Appendix. The cubic metric in the coincidence index, and its elastic correction for the Σ3 twin in copper

A.1 Where the cubic metric enters

Two crystals have the same cubic lattice, of type P, I or F and cube edge a. The first occupies the lattice L and the second the lattice RL, where R is an active right-handed rotation through θ about [hkl]. The coincidence index Σ is the index of L ∩ RL in L, the reciprocal of the fraction of shared sites. Let h, k, l be integers without a common factor, let N = h² + k² + l², and let

tan(θ/2) = (y/x)√N,   (1)

with coprime integers x and y. With v = y(h, k, l) and Q = x² + Ny², Rodrigues' formula gives, for any vector u,

QRu = (x² − v·v)u + 2(v·u)v + 2x v × u.   (2)

On the cube axes QR is therefore an integer matrix. The four sums Q(1 ± R₁₁ ± R₂₂ ± R₃₃) with an even number of minus signs equal 4x², 4v₁², 4v₂² and 4v₃². Since x, v₁, v₂, v₃ have no common factor, no odd prime divides both Q and all entries of QR. If one or three of these four integers are odd, Q is odd. If two or four are odd, Q is respectively 2 or 4 times an odd number, and by (2) the same factor divides every entry. Hence R = K/m in lowest terms, with K an integer matrix and m the odd part of Q.

Because R is a rotation, K has determinant m³ and cofactor matrix mK. Its Smith normal form is thus diag(1, m, m²), and the integer vectors u with Ku ≡ 0 (mod m) form a sublattice of index m.

In units of a/2 the sites are the integer vectors whose components are all even (P), of equal parity (I) or of even sum (F). The squares in each row and column of K add up to m² ≡ 1 (mod 4), so each row and column has a single odd entry. Whenever Ru is an integer vector, its parities are then a permutation of those of u, and a site goes into a site. By the Chinese remainder theorem the parity conditions are independent of the congruence modulo the odd number m. For all three lattices, therefore,

Σ = odd part of (x² + Ny²).   (3)

The cubic metric entered in one step: the integer site coordinates of each crystal were taken to be Cartesian coordinates on one common scale, so that R itself relates the two lattices. To drop this assumption, let uniform deformations D and D′ produce the lattices DL and D′RL. Applying D⁻¹ to both preserves their coincidences, so R is replaced by

T = D⁻¹D′R.   (4)

A deformation common to both crystals, such as an equal thermal dilatation, cancels in (4). The correction comes from the difference D′ − D.

A.2 Strain in a stressed twin

For the annealing twin take [111], x = 3 and y = 1, which give θ = 60°, Q = 12 and Σ = 3. The model consists of two linearly elastic fcc half-spaces, bonded without slip on the (111) plane through a shared site at the origin. From here on, the indices of stress and strain refer to the orthonormal frame

e₁ = (1, −1, 0)/√2,   e₂ = (1, 1, −2)/√6,   n = (1, 1, 1)/√3.

The load is a uniform plane stress σ parallel to the boundary, with components σ₁₁, σ₂₂, σ₁₂ and tension positive. All results are of first order in the strain, and primes mark the twin.

Let C₁₁, C₁₂, C₄₄ be the Voigt stiffnesses on the cube axes, E the unit matrix, and σᵈ the part of σ that is diagonal on the cube axes. Hooke's law for the tensor strain of the first crystal is

ε = σ/(2C₄₄) − κ(tr σ)E + Sσᵈ,   (5)

κ = C₁₂/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)],   S = 1/(C₁₁ − C₁₂) − 1/(2C₄₄).

The three entries of σᵈ are σ₁₁/2 + σ₂₂/6 + σ₁₂/√3, σ₁₁/2 + σ₂₂/6 − σ₁₂/√3 and 2σ₂₂/3. The first two terms of (5) contribute nothing to the shears across the boundary plane, and projecting the third gives

ε₁₃ = 2Sσ₁₂/(3√2),   ε₂₃ = S(σ₁₁ − σ₂₂)/(3√2).   (6)

The rotation R differs from a half-turn about n by a threefold symmetry operation of the crystal. That half-turn leaves the plane stress unchanged, reverses ε₁₃ and ε₂₃, and preserves the other strain components. Under the same stress the twin therefore has ε′₁₃ = −ε₁₃ and ε′₂₃ = −ε₂₃, and the same in-plane strain as the first crystal. The traction on the boundary is zero on both sides, so this uniform stress satisfies both equilibrium and compatibility.

A.3 The first correction

Bonding requires D and D′ to act alike on vectors in the boundary, so D′ − D = gnᵀ for some vector g. The symmetric part of gnᵀ must equal ε′ − ε, which gives g₁ = −4ε₁₃, g₂ = −4ε₂₃ and g₃ = 0. With (4) and (6),

T = (E + gnᵀ)R,   g = −(2√2/3) S [2σ₁₂e₁ + (σ₁₁ − σ₂₂)e₂].   (7)

A site t of the unstressed coincidence lattice thus splits into a pair of sites separated by g(n·t). The splitting per unit distance from the boundary is

γ = |g| = (2√2/3)|S|Δσ,   (8)

where Δσ = √[(σ₁₁ − σ₂₂)² + 4σ₁₂²] is the difference of the two principal stresses in the plane. The correction vanishes for an elastically isotropic crystal (S = 0) and for equibiaxial stress (Δσ = 0). Sites in the boundary plane remain shared under any plane stress.

The antisymmetric part of gnᵀ is an extra rotation of the twin, with rotation vector ω = (n × g)/2, lying in the boundary and of length γ/2. Compose it with the unit quaternion (cos(θ/2), n sin(θ/2)) of R. To first order the scalar part is unchanged, and the vector part gains [ω cos(θ/2) + (ω × n) sin(θ/2)]/2, which is normal to n and has length γ/4. The misorientation angle therefore keeps its value, while the axis tilts from [111] by γ/[4 sin(θ/2)] = γ/2.

A.4 What becomes of the index

The (111) layers have spacing d = a/√3. Let Λ be the plane lattice of the boundary layer and b = a/√6. Layer j of the first crystal is Λ shifted by j(dn + be₂), and layer j of the twin is Λ shifted by j(dn − be₂). The shortest vector of Λ along e₂ is 3be₂, so the relative shift −2jbe₂ is equivalent to jbe₂. It belongs to Λ in every third layer, which reproduces Σ = 3.

By (7) the relative shift under stress becomes j(be₂ + dg). For a uniaxial stress σ₂₂ = σ₀ it equals jb(1 + δ)e₂, with

δ = (4/3)Sσ₀.   (9)

Layer j is now shared precisely when j(1 + δ)/3 is an integer. If δ is irrational, no layer other than the boundary is shared. If (1 + δ)/3 = p/q in lowest terms, the index is q, and δ = (3p − q)/q. For δ ≠ 0 the numerator is a nonzero integer, so

q ≥ 1/|δ|.   (10)

The index is therefore discontinuous at zero stress. The quantity that varies continuously is the splitting of the formerly shared sites, which is |jδ|b in a layer with j a multiple of 3. For small positive δ the relative shift gains a whole b near j = 1/δ, and there the layers closest to register are those with j ≡ 2 (mod 3).

A.5 Size of the correction in copper

The compiled room-temperature stiffnesses of copper (Blaschke) are C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. They give S = 0.0146 GPa⁻¹ and κ = 0.00627 GPa⁻¹. For an assumed tension σ₀ = 50 MPa along e₂, the model bicrystal has the following values.

Strain along the load, ε₂₂ = σ₀[1/(2C₄₄) − κ + S/2]: 3.83 × 10⁻⁴
Splitting per unit distance, γ: 6.89 × 10⁻⁴
Tilt of the misorientation axis, γ/2: 0.0198°
Relative change of the layer shift, δ: 9.75 × 10⁻⁴

The splitting per unit distance exceeds the strain along the load by a factor of 1.80, a ratio independent of σ₀. Over one three-layer period of the coincidence lattice, shared sites separate by 0.293% of b.

By (10), the index of the stressed model, if finite, is at least about 1000 in place of 3. If sites closer than an assumed tolerance of 0.1 b are counted as shared, the Σ3 pattern of one layer in three persists for about 100 layers on either side of the boundary.

The distance from a twin site in layer j to the nearest site of the first lattice in that layer is plotted against j, on a logarithmic axis, for σ₀ = 50 MPa and the three classes of j modulo 3. The layers with j ≡ 0 drift out of register as jδb and pass the tolerance near j = 100, where the other two classes are still about b out of register. Near j = 1/δ ≈ 1000 the layers with j ≡ 2 come into register instead.

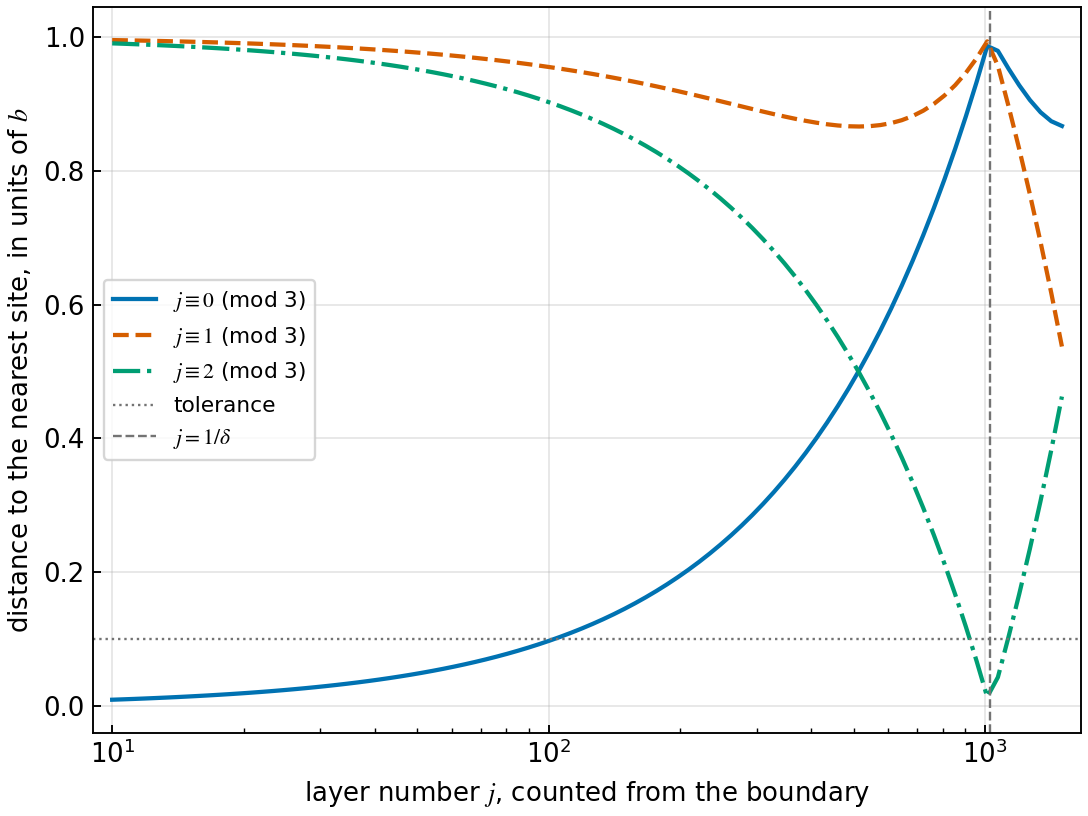

